Two quadratic sheaths in series: limits and scaling of the charge-voltage law

1. Model and conventions

I work with two sheaths in series, one at the powered electrode (p) and one at the grounded walls (g). Each sheath is a slab of positive ions of fixed uniform density n, emptied of electrons up to a sharp edge. The slabs are thin enough to be treated as planar. The plasma between them is quasineutral and carries no voltage drop.

For a slab of thickness s and area A, Gauss's law gives the field e n z/ε₀ at a distance z from the electron edge. Integrating over z gives

  V = e n s²/(2ε₀),  Q = e n A s,  so V = a Q² with a = 1/(2 e ε₀ n A²).

I measure the applied rf voltage φ and the dc self-bias η at the powered electrode, relative to ground. The wall sheath lifts the plasma above ground, and the powered sheath drops the potential again towards the electrode. Hence

  φ + η = −a_p Q² + a_g (Q_t − Q)².

Here Q is the positive charge in the powered sheath and Q_t is the total positive charge in both sheaths. I hold Q_t constant over the rf period, which means that electrons move between the sheaths but their total number does not change.

With any reference charge Q₀, I set q = Q/Q₀, q_t = Q_t/Q₀, Φ = a_p Q₀² and

  ε = a_g/a_p = n_p A_p²/(n_g A_g²).

The balance becomes (φ + η)/Φ = −q² + ε(q_t − q)². Collecting powers of q,

  (1 − ε)q² + 2ε q_t q − ε q_t² + (φ + η)/Φ = 0,

  q = [−ε q_t + √(ε q_t² − (1 − ε)(φ + η)/Φ)]/(1 − ε).

The sign of the root needs a reason. The right side of the balance has the slope −2[q + ε(q_t − q)], which is negative for 0 ≤ q ≤ q_t. So there is one physical charge for each voltage between −Φq_t² and εΦq_t². The quadratic gives (1 − ε)q + εq_t = ±√(…), and the left side is positive for a physical charge, so I take the plus sign. This holds for ε below and above 1.

2. Dimensional analysis

The law connects Q, Q_t, φ + η, a_p and a_g. These contain two independent dimensions, charge and voltage, so three groups remain:

  x = Q/Q_t,  u = (φ + η)/V_t with V_t = a_p Q_t²,  and ε.

The reference Φ has dropped out; it was a choice of units. V_t = Φq_t² is the voltage of the powered sheath when it holds all the charge. The solution is now one family of curves with one parameter:

  x = (S − ε)/(1 − ε),  S = √(ε − (1 − ε)u),  −1 ≤ u ≤ ε.

Multiplying above and below by S + ε removes the apparent singularity at ε = 1:

  x = (ε − u)/(ε + S).

The quantity S has a direct meaning. From x I get S = x + ε(1 − x), and differentiation gives dx/du = −1/(2S). The electrode carries the charge −Q, so the differential capacitance of the pair is

  C = −dQ/d(φ + η) = Q_t/(2 V_t S).

S runs from ε, where the powered sheath has collapsed, to 1, where the wall sheath has collapsed. The capacitance therefore swings by a factor 1/ε when ε < 1.

Exchanging the electrodes gives a useful symmetry. Dividing the balance by −ε and writing it for 1 − x, I find

  1 − x(u, ε) = x(−u/ε, 1/ε).

Every result for small ε thus becomes a result for large ε.

3. The regime near ε = 1

At ε = 1, S = 1 and

  x = (1 − u)/2,  or q = [q_t² − (φ + η)/Φ]/(2q_t).

The charge is linear in the voltage. Each sheath by itself still obeys V ∝ Q². What cancels is the nonlinearity of the series pair: the inverse capacitance of one sheath rises with its charge exactly as fast as that of the other falls. The cancellation uses the constancy of q_t, because a q_t that followed the voltage would bring curvature back.

For δ = 1 − ε small, the balance reads 1 − 2x − δ(1 − x)² = u. Inserting the zeroth-order x into the small term gives

  x = (1 − u)/2 − δ(1 + u)²/8 + O(δ²).

The correction vanishes at u = −1, where the wall sheath is empty and ε cannot matter.

4. The regimes of small and large ε

For ε → 0 at fixed u < 0, I put w = −u and expand S = √(w + ε(1 − w)):

  x = √w + ε(1 − √w)²/(2√w) + O(ε²).

The leading term is a single powered sheath. The correction is the charge needed to balance the small wall voltage, and it grows as w → 0. The expansion therefore fails when w falls to order ε.

There I rescale u = εσ with σ < 1 fixed:

  x = √ε √(1 − σ) − ε + O(ε^(3/2)).

In this second region both sheath voltages are of order εV_t, although the powered sheath holds a charge of order √ε Q_t alone. This expansion fails in turn when 1 − σ falls to order ε, just before the powered sheath collapses.

For ε → ∞ at fixed u/ε = W > 0, the exchange symmetry gives

  1 − x = √W + (1/ε)(1 − √W)²/(2√W) + O(1/ε²).

Now the wall sheath takes the voltage.

The charge fraction x = Q/Q_t is plotted against (ε − u)/(1 + ε), the voltage measured from the collapse of the powered sheath as a fraction of the allowed range, with ε fixed on each curve. The line for ε = 1 is straight, while the curves for smaller ε bend above it towards the single powered sheath and those for larger ε bend below it towards the single wall sheath. The curves for ε = 1/8 and ε = 8 go over into each other by a half turn about the centre, which is the exchange symmetry.

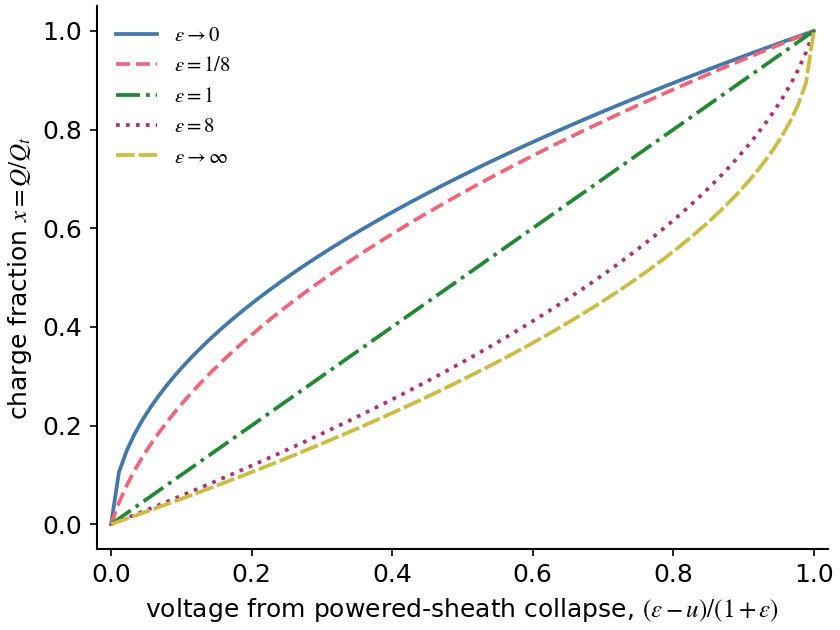

5. Small and large total charge or voltage, and the crossovers

All local expansions in voltage follow from one formula. Around a point u₀ with root S₀ and charge x₀,

  x = x₀ − (u − u₀)/(2S₀) − (1 − ε)(u − u₀)²/(8S₀³) + …

Since S² = S₀² − (1 − ε)(u − u₀), I define the crossover for ε < 1 as the distance at which the two terms have equal magnitude:

  |u − u₀| = S₀²/(1 − ε).

Three starting points matter.

(a) Powered sheath collapsed: u₀ = ε, S₀ = ε, x₀ = 0. The charge starts as x = (ε − u)/(2ε) − (1 − ε)(ε − u)²/(8ε³). The crossover lies at ε − u = ε²/(1 − ε).

(b) Zero net voltage: u₀ = 0, S₀ = √ε, x₀ = √ε/(1 + √ε). This is also the limit of large q_t at fixed v = (φ + η)/Φ, because u = v/q_t². In the original variables,

  q = √ε q_t/(1 + √ε) − v/(2√ε q_t) − (1 − ε)v²/(8ε^(3/2) q_t³) + …

The crossover is at |u| = ε/(1 − ε), or q_t = √(|v|(1 − ε)/ε). A large total charge thus makes the response linear for any ε > 0.

(c) Wall sheath collapsed: u₀ = −1, S₀ = 1, x₀ = 1. Here 1 − x = (1 + u)/2 + (1 − ε)(1 + u)²/8 + … The crossover distance 1/(1 − ε) exceeds the full allowed range 1 + ε, because (1 − ε)(1 + ε) < 1. The curve has no crossover on this side.

The total charge cannot go to zero at fixed voltage. The limits of u require q_t ≥ √(−v) for v < 0 and q_t ≥ √(v/ε) for v > 0. Cases (c) and (a) are the expansions at these two lower bounds.

6. Sinusoidal drive

I take φ = φ₀ cos θ with θ = ωt, and I require each sheath to collapse completely once per period. Then φ₀ + η = εV_t and −φ₀ + η = −V_t, so

  V_t = 2φ₀/(1 + ε),  η = −bφ₀,  b = (1 − ε)/(1 + ε).

The drive becomes ε − u = (1 + ε) sin²(θ/2), and

  S = √(ε² + (1 − ε²) sin²(θ/2)) = [(1 + ε)/2] |1 − b e^(iθ)|.

At ε = 1 this gives x = (1 − cos θ)/2, with no harmonics. At ε = 0 it gives x = |sin(θ/2)|, with a corner at each collapse of the powered sheath. Crossover (a) says how the corner is rounded: it sits at sin(θ/2) = ε/√(1 − ε²), or θ ≈ 2ε for small ε.

To obtain the harmonics for 0 < ε ≤ 1, I write √(1 − z) = Σ c_m z^m, with c₀ = 1, c₁ = −1/2, c₂ = −1/8, c₃ = −1/16. Multiplying the series for z = b e^(iθ) and z = b e^(−iθ) gives the coefficient of cos nθ in x:

  x_n = b^(n−1) Σ_m c_m c_(m+n) b^(2m),  n ≥ 1, m from 0.

For small b,

  x₁ = −1/2 + b²/16 + …,  x₂ = −b/8 + b³/32 + …,

  x₂/x₁ = (b/4)(1 − b²/8) + O(b⁵).

For ε → 0 the Fourier series of |sin(θ/2)| gives x_n = −4/[π(4n² − 1)], hence x₂/x₁ = 1/5. To find the correction, I use the identity

  S − |sin(θ/2)| = ε² cos²(θ/2)/(S + |sin(θ/2)|).

Between θ ~ ε and θ ~ 1 the right side behaves as ε²/θ. Its contribution to every fixed harmonic of S is (2/π)ε² ln(1/ε) + O(ε²). The common factor 1/(1 − ε) cancels in the ratio, and

  x₂/x₁ = (1/5)[1 − 6ε² ln(1/ε)] + O(ε²).

There is no term linear in ε. The leading forms b/4 and 1/5 meet at b = 4/5, that is at ε = 1/9.

The order n has its own crossover. The c_m with m ≥ 1 are negative, decrease in magnitude and sum to −1. The m = 0 term of the sum is therefore −|c_n|, while the other terms are positive and together at most |c_n|. This yields

  |x_n| ≤ |c_n| b^(n−1).

The geometric factor sets in at n_c = 1/ln(1/b), which tends to 1/(2ε) for small ε. Since b = |η|/φ₀, the self-bias ratio is also the factor that cuts off the harmonics.

Values of x₂/x₁ from the full solution and from the small-b form:

  ε  |  b  |  full solution  |  (b/4)(1 − b²/8)
  3/4  |  1/7  |  0.0356  |  0.0356
  1/2  |  1/3  |  0.0821  |  0.0822
  1/4  |  3/5  |  0.142  |  0.143
  1/8  |  7/9  |  0.176  |  0.180
  1/32  |  31/33  |  0.197  |  0.209

At ε = 1/8 the two columns agree within 5 percent.

7. Mean sheath voltages

The period averages are ⟨V_p⟩ = V_t⟨x²⟩ and ⟨V_g⟩ = εV_t⟨(1 − x)²⟩. At ε = 1 both equal 3φ₀/8. For small ε, away from the corner, x = (1 + ε)|sin(θ/2)| − ε to first order. With ⟨|sin(θ/2)|⟩ = 2/π,

  ⟨V_p⟩ = φ₀[1 − (8/π − 1)ε] + …,  ⟨V_g⟩ = φ₀(3 − 8/π)ε + …

Their difference ⟨V_g⟩ − ⟨V_p⟩ = −φ₀(1 − 2ε) agrees with η to this order. The ratio of the peak voltages is ε, but the ratio of the means tends to (3 − 8/π)ε, which is smaller: the wall sheath spends more of the period near collapse.

8. Numbers for a 60 MHz nitrogen discharge with large grounded walls

I use a model reactor. Its assumed parameters are an rf amplitude φ₀ = 150 V, areas A_p = 0.07 m² and A_g = 0.28 m², and sheath ion densities n_p = 4 × 10¹⁵ m⁻³ and n_g = 2 × 10¹⁵ m⁻³. The ions are N₂⁺ with mass M = 28 amu. All results below belong to this model.

First I check the premise of fixed ions. A field of amplitude E moves a free ion by eE/(Mω²). With E = e n_p s/ε₀, the displacement divided by s is

  (ω_pi/ω)² = e² n_p/(ε₀Mω²) = 0.0018.

This is below 1/100, so the rf motion of the ions is small on the scale of the sheath. The gas enters the model through this number alone; the charge-voltage law does not contain M.

The asymmetry is ε = 0.125, and b = 0.778. From these I get:

  self-bias η = −117 V
  voltage scale V_t = 267 V
  total sheath charge Q_t = 122 nC
  largest powered sheath thickness 2.71 mm
  largest wall sheath thickness 1.36 mm
  capacitance of the pair from 228 pF to 1830 pF
  mean powered sheath voltage 126 V
  mean wall sheath voltage 8.92 V

The crossovers translate into volts and nanoseconds. The linear collapse region (a) covers the last 4.76 V before the powered sheath vanishes, and it lasts 0.670 ns on either side of that instant. Crossover (b) lies at an electrode potential of −38.1 V. Below that potential the powered sheath increasingly controls the charge.

As a check at one voltage, I set φ + η = −100 V. The full solution gives x = 0.6265. The small-ε form with its first correction gives 0.6277, and the near-symmetric form gives 0.6448. The small-ε form is the closer of the two.

The displacement current into the powered electrode is I = −dQ/dt, so its harmonic amplitudes are nωQ_t|x_n|. They are 21.1 A at 60 MHz and 7.41 A at 120 MHz, a ratio of 0.352. The order crossover is n_c = 4.0.

9. Scaling rules at fixed ε

With both densities changed by a common factor and both areas by a common factor,

  η and V_t ∝ φ₀
  s ∝ √(φ₀/n)
  Q_t ∝ A√(nφ₀)
  C ∝ A√(n/φ₀)
  I_n ∝ ωA√(nφ₀)

The shape x(θ), and with it every harmonic ratio, depends on ε alone. Raising the frequency at fixed density and voltage raises all current harmonics in proportion and leaves their ratios unchanged. To weaken the harmonics near the symmetric point, I must bring n_pA_p² closer to n_gA_g². With the areas of the model reactor fixed, ε = 1 requires n_p/n_g = (A_g/A_p)² = 16.